Drain current and breakdown with parasitic bipolar feedback: how a floating body responds to change

In an n-channel fully depleted silicon-on-insulator transistor with a floating body, the source, body and drain also form the emitter, base and collector of an npn transistor. Holes created by impact ionization at the drain enter the body and drive this transistor, whose electrons cause further ionization.

Take a body whose carrier lifetime has been set so that the bipolar gain is β = 1. In which direction, and by how much, do the drain current and the runaway voltage move when one parameter is changed? We derive the feedback law, predict each response from its sensitivities, and then calculate it.

Premises

Currents are positive magnitudes, the state is steady and the temperature is fixed. V is the reverse voltage across the drain–body junction, and all voltages quoted refer to this junction. The model has four premises.

(a) The gate sets a channel current Ich that is independent of V and of the body charge.

(b) Channel electrons and bipolar electrons cross the same high-field region and are multiplied by the same factor

M = 1/[1 − (V/BV)ⁿ], for 0 ≤ V < BV.   (1)

Here BV is the breakdown voltage of the junction without feedback, and n is a positive exponent.

(c) All generated holes enter the base and make up the base current IB.

(d) The bipolar electron current arriving at the high-field region is IC = βIB, with β independent of current and voltage.

The feedback law

The electron current entering the high-field region is Ich + IC. It leaves as the drain current ID = M(Ich + IC) and sends back a hole current IB = (M − 1)(Ich + IC). Premise (d) closes the loop:

IC = β(M − 1)(Ich + IC).   (2)

Solving for Ich + IC and multiplying by M gives

ID = M Ich/[1 − β(M − 1)].   (3)

The product g = β(M − 1) is the loop gain. Each pass around the loop returns g times the current of the previous pass, so ID = M Ich(1 + g + g² + …). This sum converges for g < 1. For g ≥ 1 and Ich > 0, equation (2) has no finite positive solution, which is what we mean by runaway.

The boundary g = 1 lies at M = 1 + 1/β. By equation (1) this requires (V/BV)ⁿ = 1/(1 + β), so the runaway voltage is

Vr = BV (1 + β)^(−1/n).   (4)

Inserting equation (1) into equation (3) gives the current enhancement G = ID/Ich:

G = 1/[1 − (1 + β)(V/BV)ⁿ] = 1/[1 − (V/Vr)ⁿ], for V < Vr.   (5)

The transistor thus follows the multiplication law of its junction, with BV replaced by Vr.

How the lifetime sets the gain

For a lifetime-controlled body we add these premises. Electrons injected by the source diffuse across a field-free base of length L and cross-section A, with constant diffusivity D and lifetime τ. Recombination with these electrons consumes the whole base current, and no holes are injected into the source.

The excess electron density N(z) then obeys D d²N/dz² = N/τ, with N = N₀ at the source edge z = 0 and N = 0 at the drain edge z = L. With the diffusion length λ = √(Dτ) and u = L/λ, the solution is

N(z) = N₀ sinh[(L − z)/λ]/sinh u.

Let q be the elementary charge. The diffusion current at z = L is IC = qADN₀/(λ sinh u). Integrating qAN/τ over the base gives IB = qADN₀(cosh u − 1)/(λ sinh u). Their ratio is

β = 1/(cosh u − 1).   (6)

N₀ cancels, as premise (d) requires. Differentiating equation (6) at fixed D gives

d ln β = s (d ln τ − 2 d ln L), with s = (u/2) coth(u/2).   (7)

Since tanh(u/2) < u/2 for positive u, s exceeds 1: the gain changes more than in proportion to the lifetime.

The reference device

The assumed model parameters are BV = 6 V, n = 4, L = 200 nm and D = 5 cm²/s, and all numerical results belong to this model. The operating point is V = 4 V with Ich = 1 mA.

The condition β = 1 means cosh u = 2, so u = 1.32, λ = 152 nm, τ = 46.1 ps and s = 1.14. Runaway occurs when M reaches 2, at Vr = 5.05 V. At the operating point M = 1.25, g = 0.246 and G = 1.65, so ID = 1.65 mA.

Rules for prediction

Logarithmic differentiation of equations (4) and (5), with the weight w = β/(1 + β), gives

d ln Vr = d ln BV − (w/n) d ln β + [ln(1 + β)/n] d ln n,   (8)

d ln ID = d ln Ich + (G − 1)[w d ln β + n d ln V − n d ln BV + n ln(V/BV) d ln n].   (9)

At β = 1 the weight is 1/2. A relative change of gain therefore reaches Vr reduced by the factor 1/(2n). It reaches ID with the factor (G − 1)/2, which grows without bound as V approaches Vr.

Define the sensitivity S as the logarithmic derivative of a result with respect to a parameter. Equations (7) to (9) give these values for the reference device:

Parameter | S for Vr | S for ID
τ | −s/(2n) = −0.143 | (G − 1)s/2 = 0.372
L | s/n = 0.285 | −(G − 1)s = −0.745
β | −1/(2n) = −0.125 | (G − 1)/2 = 0.327
BV | 1 | −n(G − 1) = −2.61
n | (ln 2)/n = 0.173 | n(G − 1) ln(V/BV) = −1.06
Ich | 0 | 1
V | 0 | n(G − 1) = 2.61

If a parameter is multiplied by k and S is held at its reference value, the result is multiplied by k^S. This is our estimate. The calculation that follows each estimate uses equations (4) to (6) in full. Every change starts from the reference device, with the other independent parameters held fixed.

Change 1: halve or double the lifetime

Reasoning. With a shorter lifetime, more electrons recombine on the way and each hole supports less collector current. More multiplication is needed to bring the loop gain to 1, so Vr rises and ID falls. For half the lifetime the estimate is a rise of 10.4% in Vr and a fall of 22.8% in ID. For twice the lifetime the signs reverse: Vr should fall by 9.4% and ID should rise by 29.5%.

Calculation. Halving τ multiplies u by √2 and gives β = 0.435. Vr rises by 8.6% and ID falls by 15.6%. Both responses are smaller than estimated, because the sensitivities shrink along the step. For Vr the magnitude ws/n drops from 0.143 to 0.0966.

Doubling τ gives β = 2.15. Vr falls by 10.7% and ID rises by 59.8%. The current rises more than estimated, because Vr moves toward the operating voltage and G − 1 grows from 0.653 to 1.64.

The benefit of shortening the lifetime is bounded. As τ approaches zero, β vanishes, Vr approaches BV and ID approaches M Ich. Starting from β = 1, lifetime control can raise Vr by at most the factor 2^(1/n), a gain of 18.9%.

The calculated drain current levels off at M Ich = 1.25 mA for short lifetimes, while the estimate proportional to k^S keeps falling. Both are plotted against the factor k that multiplies τ, at V = 4 V and Ich = 1 mA, with BV, n, L and D at their reference values. The curves touch at the reference current of 1.65 mA, and for longer lifetimes the calculated current climbs ever further above the estimate as Vr moves toward the operating voltage.

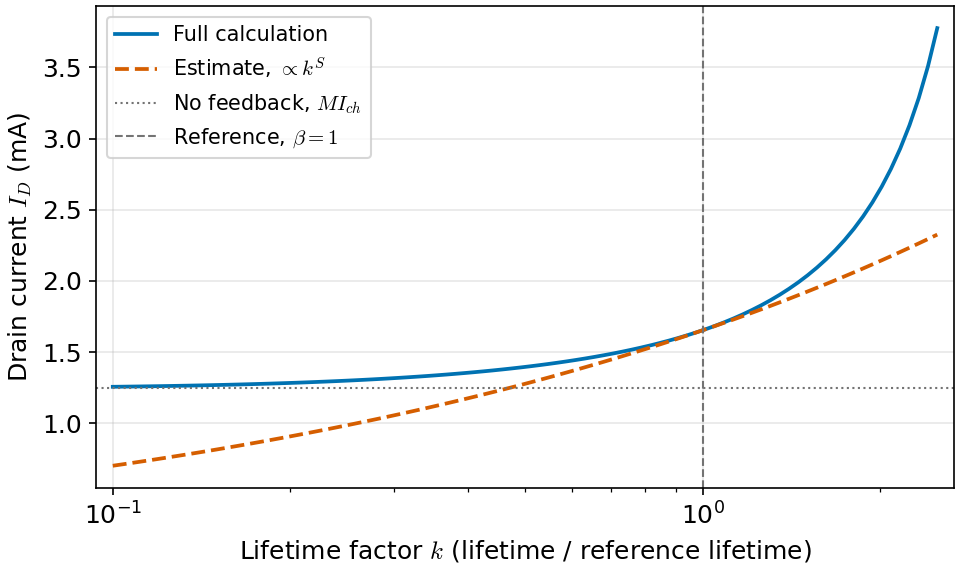

Change 2: shorten the base

Multiply L by 0.8, with the gate bias adjusted to keep Ich fixed.

Reasoning. More electrons survive a shorter crossing, so β rises, Vr falls and ID rises. The gain depends on L²/τ, so this step is equivalent to multiplying the lifetime by 1.56. The estimate is a fall of 6.2% in Vr and a rise of 18.1% in ID.

Calculation. Now u = 1.05 and β = 1.64. Vr falls by 6.7% and ID rises by 26.6%.

Change 3: draw off half of the holes

Replace premise (c) by a body contact that removes a fixed share of the generated holes and leaves a fraction f to enter the base. Take f = 1/2.

Reasoning. The base current becomes f(M − 1)(Ich + IC), while ID is still M(Ich + IC). Equations (2) to (5) therefore hold with β replaced by fβ, and the sensitivities to β apply. The estimate is a rise of 9.1% in Vr and a fall of 20.3% in ID. The effect should be weaker than that of halving the lifetime, since s > 1 makes that step reduce the gain by more than half.

Calculation. With fβ = 1/2, runaway requires M = 3. Vr rises by 7.5% and ID falls by 14.0%. Both changes are smaller than those for half the lifetime, as predicted.

Change 4: raise the junction breakdown voltage

Multiply BV by 1.1 at fixed n and β.

Reasoning. Runaway still occurs at M = 2, and M depends on voltage through V/BV. Vr must therefore scale in proportion to BV. At the fixed operating voltage there is less ionization, and the estimate for ID is a fall of 22.0%.

Calculation. Vr rises by 10.0% and ID falls by 17.2%. In this model, the step in BV gains more runaway voltage than halving the lifetime does.

Change 5: raise the exponent of the multiplication law

Raise n from 4 to 5 at fixed BV.

Reasoning. Since V/BV is below 1, a larger exponent lowers (V/BV)ⁿ. There is less multiplication at the operating point, and the runaway condition (V/BV)ⁿ = 1/2 is met closer to BV. The estimate is a rise of 3.9% in Vr and a fall of 21.0% in ID.

Calculation. Vr rises by 3.5% and ID falls by 17.9%.

Change 6: double the channel current

Reasoning. Ich feeds the loop but does not appear in the loop gain. Doubling it doubles ID and leaves Vr unchanged. A breakdown voltage defined by a fixed current limit does move, however. Setting ID = Ilim in equation (5), with Ilim > Ich, gives

Vlim = Vr (1 − Ich/Ilim)^(1/n).   (10)

To first order in Ich/Ilim, Vlim lies below Vr by the fraction Ich/(n Ilim). For Ilim = 10 mA, doubling Ich should lower Vlim by about 2.5%.

Calculation. Equation (10) gives 4.91 V before the change and 4.77 V after it, a fall of 2.9%. A shift of Vlim with gate bias can thus occur with β, BV and Vr all unchanged.

Change 7: raise the operating voltage

Multiply V by 1.05.

Reasoning. Vr is a property of the device and stays fixed. M increases, which raises both the numerator of equation (3) and the loop gain. The estimate is a rise of 13.6% in ID.

Calculation. ID rises by 16.4%. This exceeds the estimate because the sensitivity n(G − 1) grows along the step, from 2.61 to 3.70.

The results side by side

Every case has V < Vr, so equation (5) applies throughout.

Case | Effective gain | Vr (V) | ID (mA)
Reference | 1 | 5.05 | 1.65
τ halved | 0.435 | 5.48 | 1.40
τ doubled | 2.15 | 4.50 | 2.64
L × 0.8 | 1.64 | 4.71 | 2.09
Half of the holes removed | 1/2 | 5.42 | 1.42
BV × 1.1 | 1 | 5.55 | 1.37
n = 5 | 1 | 5.22 | 1.36
Ich doubled | 1 | 5.05 | 3.31
V × 1.05 | 1 | 5.05 | 1.92

Offsetting one change with another

At fixed n and Ich, equation (5) shows that two devices with the same Vr have the same curve of ID against V. The shorter base of Change 2, with its gain β = 1.64, can therefore be offset in any of three ways. Multiplying the lifetime by 0.640 restores L²/τ and hence β = 1. A body contact that leaves the fraction f = 1/β = 0.608 restores fβ = 1. Multiplying BV by [(1 + β)/2]^(1/n) = 1.07 restores Vr with the higher gain left in place. Each returns the runaway voltage to 5.05 V and the drain current at the operating point to 1.65 mA.